\section{Elovich uptake from a linearly rising adsorption barrier}

A precursor gas at pressure $p$ and temperature $T$ meets a flat surface that carries $N_s$ reactive hydroxyl groups per unit area at the start of the pulse. The coverage $\theta$ is the number of attached precursor molecules per unit area divided by $N_s$. Each attachment consumes one hydroxyl group and is irreversible, so $0\le\theta\le 1$. The barrier to attachment rises linearly with coverage,
\begin{equation}
E(\theta)=E_0+w\theta ,\qquad w>0 .
\label{barrier}
\end{equation}
Energies are counted per molecule, $k_B$ is the Boltzmann constant, and $w$ is the barrier increase between $\theta=0$ and $\theta=1$. The temperature is constant, and the ratio
\begin{equation}
u=\frac{w}{k_BT}
\label{udef}
\end{equation}
measures the barrier increase in thermal units. The barrier depends on the mean coverage and not on the local arrangement of the attached molecules.

The problems lead from the collision rate of the gas to the uptake law
\begin{equation}
\theta(t)=\frac{k_BT}{w}\ln\!\left(1+\frac{w\,k_0\,p\,t}{k_BT}\right),
\label{target}
\end{equation}
where $k_0$ is the zero-coverage rate constant per unit pressure. They then bound the error made by ignoring site depletion and apply the law to a hafnium amide.

\subsection{Problem 1: The zero-coverage rate constant}

The gas is ideal, its molecules have mass $m$, and their velocities follow the Maxwell distribution. A molecule that hits the bare surface reacts with probability $\sigma e^{-E_0/k_BT}$, where $\sigma\le 1$ is a constant. Find the number $J$ of hits per unit area and time, and from it the constant $k_0$ in the initial rate $d\theta/dt=k_0p$.

\paragraph{Solution.} Let $v$ be the velocity component towards the surface. Molecules with component $v>0$ that lie within a distance $v\,dt$ of the surface reach it during $dt$. With number density $n$, the hit rate is therefore
\begin{equation}
J=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
 =n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The ideal gas law gives $n=p/k_BT$, so
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{flux}
\end{equation}
The number of attached molecules per unit area is $N_s\theta$. On the bare surface it grows at the rate $J\sigma e^{-E_0/k_BT}$. Division by $N_s p$ gives
\begin{equation}
k_0=\frac{\sigma\,e^{-E_0/k_BT}}{N_s\sqrt{2\pi m k_BT}} .
\label{k0}
\end{equation}
The unit of $k_0$ is an inverse pressure times an inverse time. The factor $e^{-E_0/k_BT}$ is already inside $k_0$ and must not be applied a second time.

\subsection{Problem 2: The rate at finite coverage}

Replace $E_0$ by the barrier \eqref{barrier} and keep $\sigma$ independent of coverage. Write the rate first with site depletion, where the reaction probability is also proportional to the fraction $1-\theta$ of hydroxyl groups left, and then without it. By how much must the coverage grow for the rate without depletion to halve at fixed pressure?

\paragraph{Solution.} The Boltzmann factor separates into a constant part and a coverage-dependent part,
\begin{equation}
e^{-E(\theta)/k_BT}=e^{-E_0/k_BT}\,e^{-u\theta} .
\end{equation}
The constant part belongs to $k_0$. With depletion the rate is
\begin{equation}
\frac{d\theta}{dt}=k_0\,p\,(1-\theta)\,e^{-u\theta} .
\label{fullrate}
\end{equation}
Neglect of site depletion means that $1-\theta$ is replaced by 1 while the exponential is kept:
\begin{equation}
\frac{d\theta}{dt}=k_0\,p\,e^{-u\theta} .
\label{elorate}
\end{equation}
This is the Elovich rate equation. An increase $\Delta\theta$ multiplies its right-hand side by $e^{-u\Delta\theta}$, which equals $1/2$ for
\begin{equation}
\Delta\theta_{1/2}=\frac{k_BT}{w}\ln 2 .
\end{equation}
The step is the same at every coverage because the barrier is linear in $\theta$.

The two mechanisms can be compared through the logarithmic slope of \eqref{fullrate},
\begin{equation}
\frac{d}{d\theta}\ln\!\left[(1-\theta)e^{-u\theta}\right]=-u-\frac{1}{1-\theta} .
\end{equation}
The first term comes from the barrier and the second from depletion. The barrier dominates the local slowing of the reaction when $u(1-\theta)\gg 1$.

\subsection{Problem 3: Integration to the uptake law}

The surface is bare at $t=0$. Solve \eqref{elorate} for a pressure $p(t)$ that may vary during the pulse, and specialise to constant pressure. Then show that two pulses separated by a purge with $p=0$ give the same coverage as one pulse with the summed exposure.

\paragraph{Solution.} Separation of the variables gives $e^{u\theta}d\theta=k_0\,p\,dt$. Define the exposure
\begin{equation}
X(t)=\int_0^t p(t')\,dt' .
\end{equation}
Integration from the bare surface yields
\begin{equation}
\frac{e^{u\theta}-1}{u}=k_0X .
\label{separated}
\end{equation}
Solving for the coverage,
\begin{equation}
\theta=\frac1u\ln\left(1+u\,k_0X\right) .
\label{elox}
\end{equation}
At constant pressure $X=pt$, and insertion of $u=w/k_BT$ gives \eqref{target}.

The result can be checked by differentiation. At constant pressure,
\begin{equation}
\frac{d\theta}{dt}=\frac{k_0p}{1+u\,k_0\,p\,t}=k_0\,p\,e^{-u\theta},
\end{equation}
because $e^{u\theta}=1+u\,k_0\,p\,t$. The initial condition holds because $\ln 1=0$.

For two pulses with exposures $X_1$ and $X_2$, the first ends at a coverage $\theta_1$ with $e^{u\theta_1}=1+uk_0X_1$. During the purge \eqref{elorate} gives $d\theta/dt=0$. Integration over the second pulse starts from $\theta_1$:
\begin{equation}
e^{u\theta_2}=e^{u\theta_1}+u\,k_0X_2=1+u\,k_0(X_1+X_2) .
\end{equation}
This is \eqref{elox} with the summed exposure. Within the model, a purge therefore neither restores reactivity nor removes coverage, and doubling the pressure has the same effect as doubling the pulse time.

\subsection{Problem 4: Early and late uptake}

At constant pressure, identify the time that separates linear from logarithmic uptake. Find how much coverage is gained when the pulse is made ten times longer, and find the pulse time needed for a chosen coverage.

\paragraph{Solution.} Define
\begin{equation}
t_0=\frac{k_BT}{w\,k_0\,p} ,\qquad x=\frac{t}{t_0} .
\label{t0}
\end{equation}
The uptake law becomes $\theta=u^{-1}\ln(1+x)$. For $x\ge 0$ the logarithm obeys
\begin{equation}
x-\frac{x^2}{2}\le\ln(1+x)\le x .
\end{equation}
The upper bound follows from $1/(1+x)\le 1$ by integration from zero. The lower bound follows because $\ln(1+x)-x+x^2/2$ vanishes at $x=0$ and has the derivative $x^2/(1+x)\ge 0$. Since $x/u=k_0pt$, the coverage lies between $k_0pt(1-x/2)$ and $k_0pt$. For $t\ll t_0$ the uptake is linear, with the slope found in Problem 1. The same bounds give $\theta\to k_0pt$ when $w\to 0$ at fixed $t$, because then $x\to 0$.

Extending the pulse from $t$ to $10t$ adds
\begin{equation}
\Delta\theta_{10}=\frac1u\ln\frac{1+10x}{1+x}
=\frac1u\left[\ln 10-\ln\!\left(1+\frac{9}{1+10x}\right)\right] .
\label{decade}
\end{equation}
The second logarithm is positive and tends to zero as $x\to\infty$. Each further factor of ten in time then adds nearly the same coverage, $(k_BT/w)\ln 10$.

Inversion of the uptake law gives the pulse time
\begin{equation}
t_{\mathrm E}(\theta)=t_0\left(e^{u\theta}-1\right) .
\label{inverse}
\end{equation}
This time is finite even at $\theta=1$, and \eqref{target} exceeds 1 for longer pulses. The Elovich law therefore has no plateau of its own, and its use requires a check of the depletion factor.

\subsection{Problem 5: What site depletion changes}

Integrate the rate \eqref{fullrate}, which keeps the factor $1-\theta$. Let $\theta_{\mathrm E}$ be the Elovich coverage \eqref{elox} and $\theta_{\mathrm d}$ the coverage with depletion, both at the same exposure $X$. Bound their difference for $\theta_{\mathrm E}<1$.

\paragraph{Solution.} Separation of \eqref{fullrate} gives
\begin{equation}
k_0X=\int_0^{\theta_{\mathrm d}}\frac{e^{us}}{1-s}\,ds .
\label{depint}
\end{equation}
With the exponential integral $E_1(z)=\int_z^\infty r^{-1}e^{-r}dr$ and the substitution $r=u(1-s)$ this becomes
\begin{equation}
k_0X=e^{u}\left\{E_1[u(1-\theta_{\mathrm d})]-E_1(u)\right\} .
\label{depclosed}
\end{equation}
The right-hand side diverges as $\theta_{\mathrm d}\to 1$, so a finite exposure never fills every site.

In the integrand of \eqref{depint}, $1\le 1/(1-s)\le 1/(1-\theta_{\mathrm d})$. Hence
\begin{equation}
\frac{e^{u\theta_{\mathrm d}}-1}{u}\le k_0X\le
\frac{1}{1-\theta_{\mathrm d}}\,\frac{e^{u\theta_{\mathrm d}}-1}{u} .
\label{bracket}
\end{equation}
Comparison of the left inequality with \eqref{separated} shows $\theta_{\mathrm d}\le\theta_{\mathrm E}$: the Elovich law does not underestimate the coverage. The right inequality then gives
\begin{equation}
e^{u\theta_{\mathrm d}}\ge 1+(1-\theta_{\mathrm d})uk_0X
\ge 1+(1-\theta_{\mathrm E})uk_0X
\ge(1-\theta_{\mathrm E})\,e^{u\theta_{\mathrm E}} .
\end{equation}
The last step uses $1\ge 1-\theta_{\mathrm E}$ and $1+uk_0X=e^{u\theta_{\mathrm E}}$. Taking logarithms,
\begin{equation}
0\le\theta_{\mathrm E}-\theta_{\mathrm d}\le-\frac{k_BT}{w}\ln(1-\theta_{\mathrm E}) .
\label{errorbound}
\end{equation}
The bound needs the Elovich coverage and $k_BT/w$, so the neglect of depletion can be judged without solving \eqref{depclosed}.

\subsection{Problem 6: Reading the barrier slope from rates}

The uptake rates $r_1$ and $r_2$ are known at two coverages $\theta_1<\theta_2$, at the same pressure and temperature. Find $w$ and $k_0$ from the Elovich rate equation. What error in $w$ results if the rates actually follow \eqref{fullrate}?

\paragraph{Solution.} The logarithm of \eqref{elorate} is linear in coverage, $\ln r=\ln(k_0p)-u\theta$. Subtraction of the two readings gives
\begin{equation}
w_{\mathrm{app}}=k_BT\,\frac{\ln(r_1/r_2)}{\theta_2-\theta_1} .
\label{wapp}
\end{equation}
Without depletion $w_{\mathrm{app}}=w$, and then $k_0=(r_1/p)\,e^{w\theta_1/k_BT}$.

If the rates contain the factor $1-\theta$, their ratio is
\begin{equation}
\frac{r_1}{r_2}=\frac{1-\theta_1}{1-\theta_2}\,e^{u(\theta_2-\theta_1)} .
\end{equation}
Insertion into \eqref{wapp} yields
\begin{equation}
w_{\mathrm{app}}=w+\frac{k_BT}{\theta_2-\theta_1}\ln\frac{1-\theta_1}{1-\theta_2} .
\label{wbias}
\end{equation}
The extra term is positive, so the evaluation overstates the barrier slope. Dividing each rate by its own $1-\theta$ before taking logarithms removes this error.

\subsection{Problem 7: A bulky hafnium amide on hydroxylated silica}

The precursor is Hf[N(CH$_3$)(C$_2$H$_5$)]$_4$, with a molecular mass of 410.9 amu. The model surface represents hydroxylated silica, and each attachment follows
\begin{equation}
\text{Si--OH}+\text{Hf(NRR}')_4\longrightarrow
\text{Si--O--Hf(NRR}')_3+\text{HNRR}' ,
\end{equation}
with R = CH$_3$ and R$'$ = C$_2$H$_5$. The linear barrier rise represents crowding by the amide ligands that remain on the attached molecules. The temperature is 523 K and the precursor pressure is 10 Pa.

The model parameters are assumed: a hydroxyl density $N_s$ of 3 nm$^{-2}$, a reaction prefactor $\sigma$ of 0.1, an initial barrier $E_0$ of 0.3 eV and a barrier slope $w$ of 0.9 eV. Find the coverage after pulses of 0.1 s, 1 s and 10 s, check the neglect of depletion, and find the pulse time for a coverage of 0.25.

\paragraph{Solution.} Equation \eqref{flux} gives a hit rate of 5.68 × 10²² m$^{-2}$\,s$^{-1}$. From \eqref{k0}, the rate constant $k_0$ is 0.244 Pa$^{-1}$\,s$^{-1}$, so the initial uptake rate $k_0p$ is 2.44 s$^{-1}$. The barrier increase in thermal units is $u$ = 20.0, and \eqref{t0} gives a crossover time $t_0$ of 20.6 ms. All three pulses are longer than $t_0$.

The table lists $\theta_{\mathrm E}$ from \eqref{target}, the corresponding hafnium density $N_s\theta_{\mathrm E}$, the coverage $\theta_{\mathrm d}$ from \eqref{depclosed}, and the upper bound on their difference from \eqref{errorbound}.

\begin{center}
\begin{tabular}{lllll}
Pulse (s) & $\theta_{\mathrm E}$ & $N_s\theta_{\mathrm E}$ (nm$^{-2}$) & $\theta_{\mathrm d}$ & Bound \\
\hline
0.1 & 0.0886 & 0.266 & 0.0862 & 0.0046 \\
1 & 0.1955 & 0.587 & 0.1879 & 0.0109 \\
10 & 0.3099 & 0.930 & 0.2956 & 0.0186 \\
\end{tabular}
\end{center}

Lengthening the pulse from 1 s to 10 s adds 0.1144 to the Elovich coverage. The late-time step $(k_BT/w)\ln 10$ is 0.1153, as expected from \eqref{decade}. In each row the difference $\theta_{\mathrm E}-\theta_{\mathrm d}$ stays below its bound, and it is less than a tenth of $\theta_{\mathrm E}$. Depletion is thus a small correction for these pulses in this model.

A comparison with a constant barrier shows what limits the uptake. For $w=0$, equation \eqref{fullrate} integrates to $\theta=1-e^{-k_0pt}$. After 1 s this would give a coverage of 0.912, against 0.188 with the rising barrier and the same depletion factor. The slow uptake at this point comes from the barrier rise, while most hydroxyl groups are still present.

How do the barrier rise and site depletion each shape the uptake as the pulse is lengthened? The plot shows the coverage against pulse time at 523 K and 10 Pa, for a constant barrier ($w=0$) with depletion and for $w$ = 0.9 eV with and without depletion, the other parameters being those assumed above. The three curves start together, but the constant barrier lets the surface fill almost completely, while the two curves for the rising barrier stay close to each other and climb only slowly.

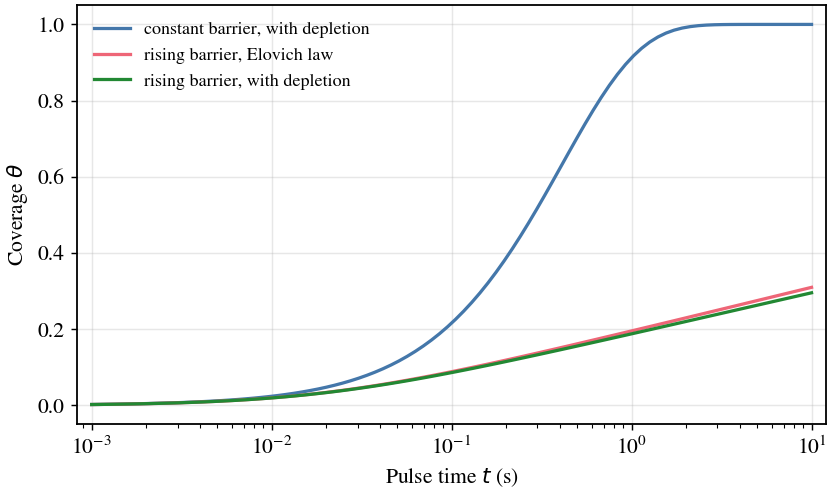

For the target coverage of 0.25, equation \eqref{inverse} gives a pulse of 3.01 s. With depletion, \eqref{depclosed} divided by $k_0p$ gives 3.78 s. This lies between the Elovich time and the upper limit $t_{\mathrm E}/(1-\theta)$ of 4.01 s set by \eqref{bracket}. A small coverage error thus becomes a larger relative error in pulse time, because the time depends exponentially on coverage.

Finally, let the barrier slope be read from this model's rates at coverages of 0.1 and 0.2, with depletion present but ignored in the evaluation. Equation \eqref{wapp} then returns 0.953 eV instead of the assumed 0.9 eV, and \eqref{wbias} accounts for the excess. Correcting both rates for the remaining hydroxyl fraction recovers the assumed slope.